Projection theorem and Landé g factor

Statement

Angular momenta are in units of ħ. Let V be a vector operator under J, and let |j m⟩ span one multiplet with j > 0. Then

⟨j m|V_q|j m′⟩ = ⟨J·V⟩ ⟨j m|J_q|j m′⟩ / [j(j+1)],

where ⟨J·V⟩ is the expectation value, independent of m, in that multiplet.

For J = L + S and the Zeeman energy μ_B B(L_z + g_s S_z), with μ_B > 0, the first-order shift of a level with definite L, S and J > 0 is g_J μ_B B m, where

g_J = 1 + (g_s − 1)[J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)].

For F = I + J with F > 0, fixed J and the nuclear moment omitted,

g_F = g_J [F(F+1) + J(J+1) − I(I+1)] / [2F(F+1)].

Proof

By the Wigner–Eckart theorem, the matrix elements of V_q and J_q within the multiplet share the same Clebsch–Gordan coefficients. The reduced element of J is nonzero for j > 0, so V_q = c J_q there, with one constant c. Since J does not leave the multiplet, ⟨J·V⟩ = c⟨J²⟩ = c j(j+1), which fixes c.

Write L + g_s S = J + (g_s − 1)S. Squaring L = J − S gives

J·S = (J² + S² − L²)/2,

and the theorem with V = S yields g_J. Likewise, squaring I = F − J gives F·J = (F² + J² − I²)/2. Projecting g_J J on F yields g_F.

Two-state model

Consider a model metal atom in a magnetron sputtering plasma, with one valence electron, an upper ²P term and a lower ²S term. Nuclear spin is left out. With b = μ_B B and spin-orbit energy A L·S, A > 0, the states |m_L=0, ↑⟩ and |m_L=1, ↓⟩ form the m = 1/2 block of ²P that contains both J levels:

H₁₁ = g_s b/2
H₂₂ = −A/2 + (1 − g_s/2)b
H₁₂ = H₂₁ = A/√2.

Its eigenvalues are

E± = b/2 − A/4 ± ½√[(A/2 + (g_s − 1)b)² + 2A²].

At b = 0 they are A/2 (J = 3/2) and −A (J = 1/2). Their slopes there are

dE±/db = ½[1 ± (g_s − 1)/3].

Division by m = 1/2 gives g = 1 ± (g_s − 1)/3, which is the general formula for L = 1, S = 1/2.

Numbers

Take B = 0.05 T, an assumed A = 1 meV and an assumed g_s = 2. The quotients 2[E±(b) − E±(0)]/b are 1.3342 and 0.66581. The zero-field values are 4/3 and 2/3, or 1.3333 and 0.66667.

The exact energies E± of the m = 1/2 block are compared with the first-order Zeeman lines of the two J levels, as functions of B at fixed A = 1 meV and g_s = 2. Each pair starts with a common slope; as the field grows, E₊ bends above its line and E₋ below its own.

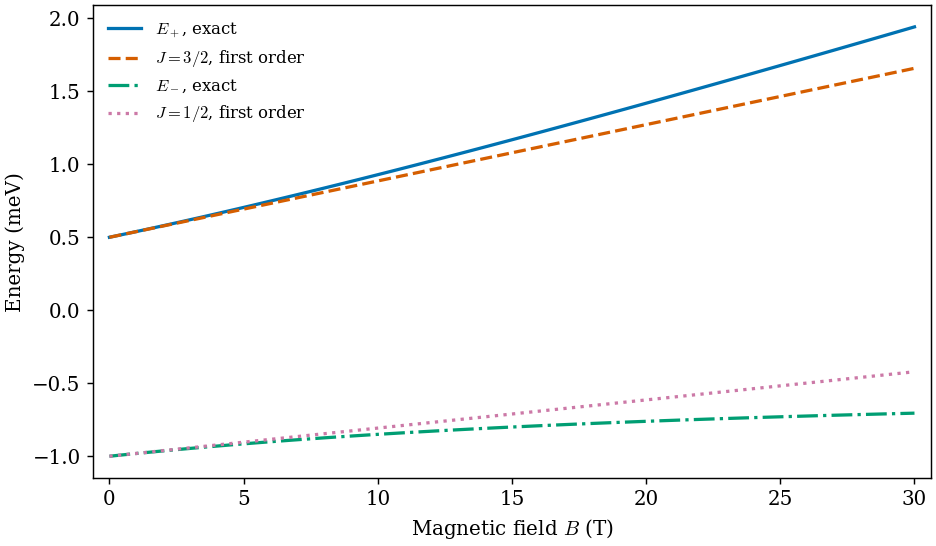

Zeeman pattern

The ²S₁/₂ level has g = g_s = 2. To first order in B, a line shifts in frequency by

Δν = (g_P m_P − g_S m_S) μ_B B/h.

Electric-dipole transitions have m_P − m_S = 0 (π) or ±1 (σ). In units of μ_B B/h = 700 MHz, the shifts are:

²P₁/₂ – ²S₁/₂: π ±2/3; σ ±4/3
²P₃/₂ – ²S₁/₂: π ±1/3; σ ±1, ±5/3

The patterns have four and six components. The outermost shifts are ±933 MHz and ±1170 MHz. Setting g_s = 1 would make every g equal to 1 and reduce both patterns to the shifts 0 and ±1.